## Appendix: Limits and scaling of the nuclear dipole polarisability shift

**Conventions and premises.** Units are $\hbar=c=1$, with $\alpha=e^2/4\pi\varepsilon_0$. The muon, of reduced mass $m_r$, moves nonrelativistically about a nucleus of charge $Z$, and the interaction is the instantaneous Coulomb one. This requires $E_N\ll m_r$ for the nuclear excitation energies $E_N$. The operator $\mathbf D$ is the sum of proton positions relative to the nuclear centre of mass, without a factor $e$. $|\langle N|\mathbf D|0\rangle|^2$ is summed over components.

### Leading term

For a point dipole the coupling is $-\alpha\,\mathbf D\cdot\mathbf r/r^3$. In second order an S state keeps the scalar part $\delta_{ij}/3$. If $E_N\gg m_r(Z\alpha)^2$, the leading term follows from replacing $\phi(\mathbf r)$ by $\phi(0)$ and the muon Hamiltonian by $q^2/2m_r$. The squared Fourier transform of $\mathbf r/r^3$ is $(4\pi)^2/q^2$, so

$$\int\!\frac{d^3q}{(2\pi)^3}\frac{(4\pi)^2}{q^2}\frac{1}{E_N+q^2/2m_r}=4\pi\sqrt{\frac{2m_r}{E_N}},$$

$$\Delta E(nS)=-\frac{4\pi}{3}\alpha^2|\phi(0)|^2\sum_N\sqrt{\frac{2m_r}{E_N}}\,|\langle N|\mathbf D|0\rangle|^2,\qquad |\phi(0)|^2=\frac{(Z\alpha m_r)^3}{\pi n^3}.$$

### Dimensional analysis

Measure length in $1/(Z\alpha m_r)$ and energy in $m_r(Z\alpha)^2$. For 2S, with the Coulomb field kept throughout,

$$\Delta E(2S)=-\frac{Z^2\alpha^4m_r^3}{24}\sum_N|\langle N|\mathbf D|0\rangle|^2F(\epsilon_N),\qquad \epsilon_N=\frac{E_N}{m_r(Z\alpha)^2},$$

where $F=8\langle (r_i/r^3)(h-e_2+\epsilon)^{-1}(r_i/r^3)\rangle$, $h=p^2/2-1/r$ and $e_2=-1/8$.

Write the perturbed function as $r_i v(r)$ times the normalisation of $\phi$, with $v=\int_{1/2}^\infty a(t)e^{-tr}dt$ and $\kappa^2=2\epsilon+1/4$. The radial equation becomes

$$(t^2-\kappa^2)a'+2(1-t)a=2(1-t),\qquad a(1/2)=0.$$

Regularity at $r=0$ excludes growth as $t^2$. Hence $a=1$ for $t>\kappa$ and $a=1-R$ for $t<\kappa$, with

$$R(t)=\left(\frac{\kappa-t}{\kappa-1/2}\right)^{1-1/\kappa}\left(\frac{\kappa+t}{\kappa+1/2}\right)^{1+1/\kappa}.$$

Projection on the source gives

$$F=\frac{4\kappa}{(\kappa+1/2)^2}+4\int_{1/2}^{\kappa}(1-R)\,\frac{t-1/2}{(t+1/2)^3}\,dt .$$

### Small $\epsilon$

Since $r_i/r^3=i[p_i,h]$, an intermediate P state at energy $\omega$ above 2S contributes $8\omega^2|\mathbf p_{k0}|^2/(\omega+\epsilon)$. Use

$$\frac{\omega^2}{\omega+\epsilon}=\omega-\epsilon+\frac{\epsilon^2}{\omega+\epsilon}.$$

The sums are $\sum\omega|\mathbf p_{k0}|^2=2\pi|\phi(0)|^2=1/4$ and $\langle p^2\rangle=1/4$. The degenerate 2P state drops out because $\mathbf p_{k0}=i\omega\mathbf r_{k0}$. Thus

$$F=2-2\epsilon+O(\epsilon^2).$$

The shift becomes independent of $E_N$.

### Large $\epsilon$

Split the $t$ integral at $T$ with $1\ll T\ll\kappa$.

- Below $T$, $a\simeq(t-1/2)(t-3/2)/\kappa^2$, and the contribution to $F/4$ is $(T+7/2-4\ln T)/\kappa^2$.
- Above $T$, expansion in $1/\kappa$ at fixed $t/\kappa$ gives $2/\kappa+[-T-3+4\ln2+4\ln(T/\kappa)]/\kappa^2$.

The cut cancels in the sum:

$$F\simeq\frac{4\sqrt2}{\sqrt\epsilon}-\frac{4\ln(\epsilon/2)-1}{\epsilon}.$$

The first term reproduces the leading shift; the second is the Coulomb correction. The leading asymptotes $2$ and $4\sqrt{2/\epsilon}$ cross at $\epsilon=8$, that is, at $E=8m_r(Z\alpha)^2$. There $F=0.941$, against 2 on either asymptote.

The scaled excitation energy $\epsilon$ is varied in the plot, which shows the full $F$ for the 2S state and a point dipole together with its two leading asymptotes. The full curve stays below both and passes smoothly from one to the other around their crossing, marked by the vertical line.

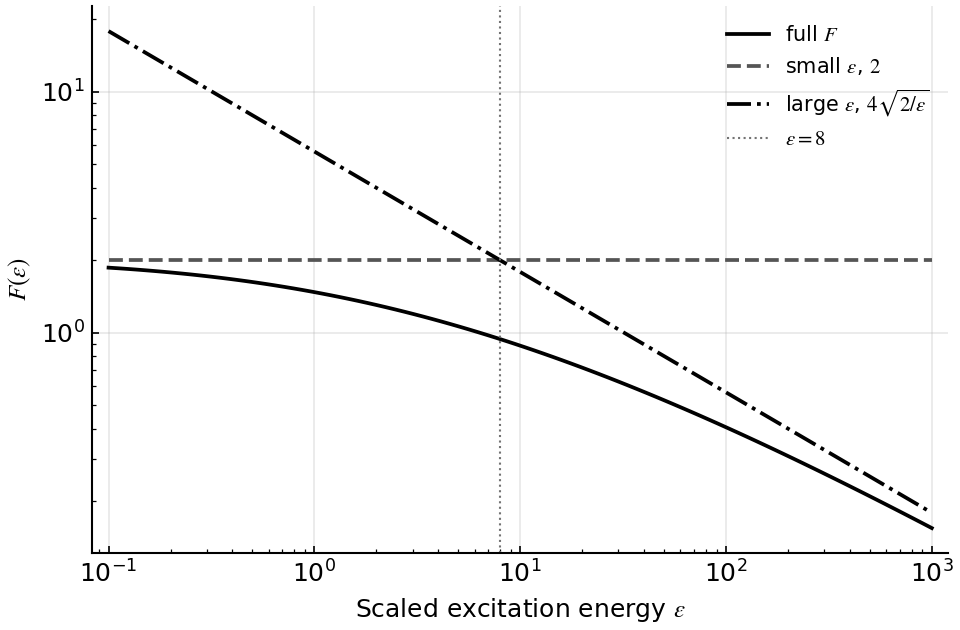

### Extended dipole

Let the transition density carry an assumed Gaussian factor $e^{-q^2b^2/2}$. For $\epsilon\gg1$ and $b\ll1/(Z\alpha m_r)$, the latter assumed from here on, the leading term of each excitation is multiplied by

$$G(\eta)=e^{\eta^2}\operatorname{erfc}\eta,\qquad \eta=b\sqrt{2m_rE_N}.$$

Its limits are $G\simeq1-2\eta/\sqrt\pi$ for small $\eta$ and $G\simeq1/(\sqrt\pi\,\eta)$ for large $\eta$. The leading forms $1$ and $1/(\sqrt\pi\,\eta)$ cross at $\eta=1/\sqrt\pi$, or $E=1/(2\pi m_rb^2)$.

The contribution of one excitation at fixed $|\langle N|\mathbf D|0\rangle|^2$ and $b$ scales as follows.

| Regime | $E_N$ | $Z$ | $m_r$ |
|---|---|---|---|
| $\epsilon\ll1$, point dipole | $E_N^0$ | $Z^2$ | $m_r^3$ |
| $\epsilon\gg1$, $\eta\ll1$ | $E_N^{-1/2}$ | $Z^3$ | $m_r^{7/2}$ |
| $\epsilon\gg1$, $\eta\gg1$ | $E_N^{-1}$ | $Z^3$ | $m_r^3$ |

### Muonic beryllium-9 ion, 2S

The inputs are $Z=4$, a muon mass of 0.11343 amu and an atomic mass of 9.012 amu, from which four electron masses are subtracted to give the nuclear mass. The nucleus is represented by a model with one excitation: assumed energy 10 MeV, assumed strength $|\langle N|\mathbf D|0\rangle|^2=1$ fm² and assumed width $b=1.5$ fm. The shifts below belong to this model.

| Quantity | Value |
|---|---|
| $m_r(Z\alpha)^2$ | 0.0889 MeV |
| $\epsilon$ | 112 |
| Coulomb crossover, $8m_r(Z\alpha)^2$ | 0.711 MeV |
| Size crossover, $1/(2\pi m_rb^2)$ | 26.4 MeV |
| Leading shift | −29.4 meV |
| Shift with first Coulomb correction | −22.0 meV |
| Shift with full $F$, point dipole | −21.4 meV |
| $\eta$ | 0.347 |
| $G(\eta)$ | 0.703 |
| $1-2\eta/\sqrt\pi$ | 0.608 |

The assumed excitation lies between the two crossovers. The Coulomb field and the dipole's extent, each taken separately, reduce the magnitude of the leading shift.